# Critical volume and barrier of a strained coherent dot: a two-coordinate model

A flat, strained film can lower its elastic energy by gathering material into dots, but in the model below each dot must first pay for extra surface. The model has two coordinates: the base length $a$ of the dot and one relaxation amplitude $u$.

## 1. Set up the energy

**Premises.** The dot is a square pyramid of fixed facet slope $t$ (height divided by half the base length). It stands on a flat film of the same material and is coherent, with no dislocations. Film and facets have the same surface energy $\gamma$ per area, independent of strain. Edges cost nothing, and the energy of the film surface does not depend on film thickness.

**Convention.** The energy $U$ is that of the dot minus that of the same material in the flat film. The misfit $f$ is the magnitude of the equal in-plane strains in that film. Positive $u$ reduces the strain in the dot from $f$ to $f-u$.

The pyramid has height $at/2$ and volume $V=ta^3/6$. Its facets have area $a^2\sqrt{1+t^2}$ and cover a film area $a^2$. The surface cost is therefore

$$Aa^2,\qquad A=\gamma\left(\sqrt{1+t^2}-1\right).$$

For an isotropic solid with a stress-free top, equal in-plane strains $f$ store the energy density $Mf^2$, where $M=E/(1-\nu)$, $E$ is Young's modulus and $\nu$ is Poisson's ratio. The dot is taken as uniformly strained. When it relaxes by $u$, it deforms its support, which stores $\kappa Mu^2$ per dot volume. The number $\kappa$ is a fixed stiffness ratio. Hence

$$U(a,u)=Aa^2+\frac{ta^3}{6}\,M\left[(f-u)^2+\kappa u^2-f^2\right].$$

## 2. Solve the relaxation

> **Stop and predict.** If the support is as stiff as the dot, $\kappa=1$, what fraction of the misfit is relaxed?

Setting $\partial U/\partial u=0$ gives $-(f-u)+\kappa u=0$, so

$$u_*=\frac{f}{1+\kappa}.$$

For $\kappa=1$ the answer is one half. The second derivative in $u$ is positive, so $u_*$ is a minimum at every $a>0$. Inserting it turns the bracket into $-f^2/(1+\kappa)$. The elastic gain per volume is

$$g=\frac{Mf^2}{1+\kappa}=\frac{E f^2}{(1-\nu)(1+\kappa)}.$$

Thus $g\propto Ef^2$ at fixed $\nu$ and $\kappa$. As $\kappa\to\infty$, $g$ tends to zero: strain drives dot formation in this model only through its relaxation.

## 3. Find the top of the barrier

With the relaxation solved, one coordinate remains:

$$U(a)=Aa^2-\frac{gt}{6}a^3.$$

> **Stop and predict.** Which term wins for a small dot, and which for a large one?

The square wins at small $a$ and the cube at large $a$, so $U$ rises and then falls. From $2Aa-gta^2/2=0$,

$$a_c=\frac{4A}{gt},\qquad U_c=Aa_c^2-\frac{gt}{6}a_c^3=\frac{Aa_c^2}{3}.$$

At this point $\partial^2U/\partial a^2=-2A<0$, which confirms a maximum in $a$.

The point is also the lowest pass in the two-coordinate landscape. Any continuous path from $a=0$ to a dot with $a>a_c$ and $U<0$ must cross $a=a_c$, where its energy is at least $U(a_c,u_*)$. The path with $u=u_*$ throughout reaches exactly that height.

## 4. Compare with the general statement

For any fixed shape, areas scale as $V^{2/3}$. With a constant elastic gain per volume,

$$U(V)=SV^{2/3}-gV.$$

> **Stop and predict.** What is $S$ for the pyramid?

Matching $SV^{2/3}=Aa^2$ with the pyramid's volume from Section 1 gives

$$S=A\left(\frac{6}{t}\right)^{2/3}.$$

The condition $\tfrac23SV^{-1/3}=g$ gives the general result

$$V_c=\left(\frac{2S}{3g}\right)^3,\qquad U_c=SV_c^{2/3}-gV_c=\frac{4S^3}{27g^2}.$$

Now insert the pyramid's $S$:

$$V_c^{1/3}=\frac{2A}{3g}\left(\frac{6}{t}\right)^{2/3}=\left(\frac{t}{6}\right)^{1/3}\frac{4A}{gt}=\left(\frac{t}{6}\right)^{1/3}a_c.$$

This is the volume of the pyramid with base length $a_c$. The condition for $V_c$ also gives $gV_c=\tfrac23SV_c^{2/3}$, so the barrier is

$$U_c=\frac{SV_c^{2/3}}{3}=\frac{Aa_c^2}{3},$$

which equals the value in Section 3. The pyramid therefore obeys the general statement exactly.

## 5. Put in numbers

Take a model dot of the InAs-on-GaAs kind, with the misfit set to 7 percent. The other parameters are assumed:

- Young's modulus $E$ = 60 GPa
- Poisson's ratio $\nu$ = 0.3
- stiffness ratio $\kappa$ = 2
- surface energy $\gamma$ = 0.8 J/m²
- facet slope $t$ = 0.4

The results belong to this model. They give $S$ = 0.375 J/m² and $g$ = 1.40 × 10⁸ J/m³.

The surface cost $Aa^2$ exceeds the elastic gain $gta^3/6$ up to a base length of 6.60 nm, beyond which the gain is larger. Both are plotted against $a$ with their difference $U(a)$, for a misfit of 7 percent and the other parameters as listed above. The difference peaks at $a_c$, well before the two curves cross.

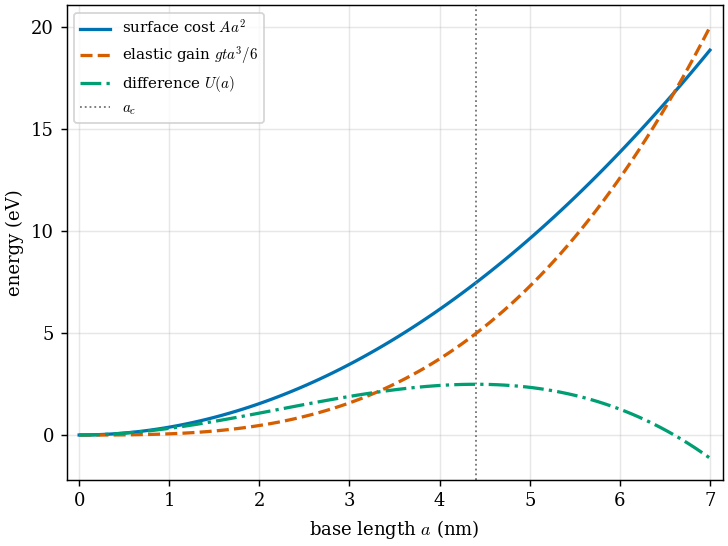

> **Stop and predict.** Halve the misfit and keep everything else fixed. By what factors do the critical volume and the barrier grow?

| Quantity | Full misfit | Half misfit |
|---|---:|---:|
| Misfit (percent) | 7 | 3.50 |
| Critical base length (nm) | 4.40 | 17.6 |
| Critical volume (nm³) | 5.69 | 364 |
| Barrier (eV) | 2.48 | 39.7 |

The volume grows by $2^6$ = 64 and the barrier by $2^4$ = 16. In general, at fixed $S$, $E$, $\nu$ and $\kappa$,

$$V_c\propto f^{-6},\qquad U_c\propto f^{-4}.$$

The two exponents are linked by $U_c=gV_c/2$: the factor $g\propto f^2$ cancels two of the six inverse powers in the volume.

## 6. Add another driving force

Suppose a further energy gain $g_0\ge0$ per dot volume, independent of $f$, favours material in the dot over material in the flat film. Write the elastic part as $bf^2$, with $b$ constant. The total gain is $g=bf^2+g_0$.

> **Stop and predict.** Does the added gain make the critical volume more or less sensitive to misfit?

Because $V_c\propto g^{-3}$ and $U_c\propto g^{-2}$ at fixed $S$,

$$\frac{d\ln V_c}{d\ln f}=-6\,\frac{bf^2}{bf^2+g_0},\qquad
\frac{d\ln U_c}{d\ln f}=-4\,\frac{bf^2}{bf^2+g_0}.$$

For $g_0>0$ both the critical volume and the barrier are less sensitive. If the two gains are equal, the local exponents are $-3$ and $-2$. Setting $g_0=0$ restores $-6$ and $-4$.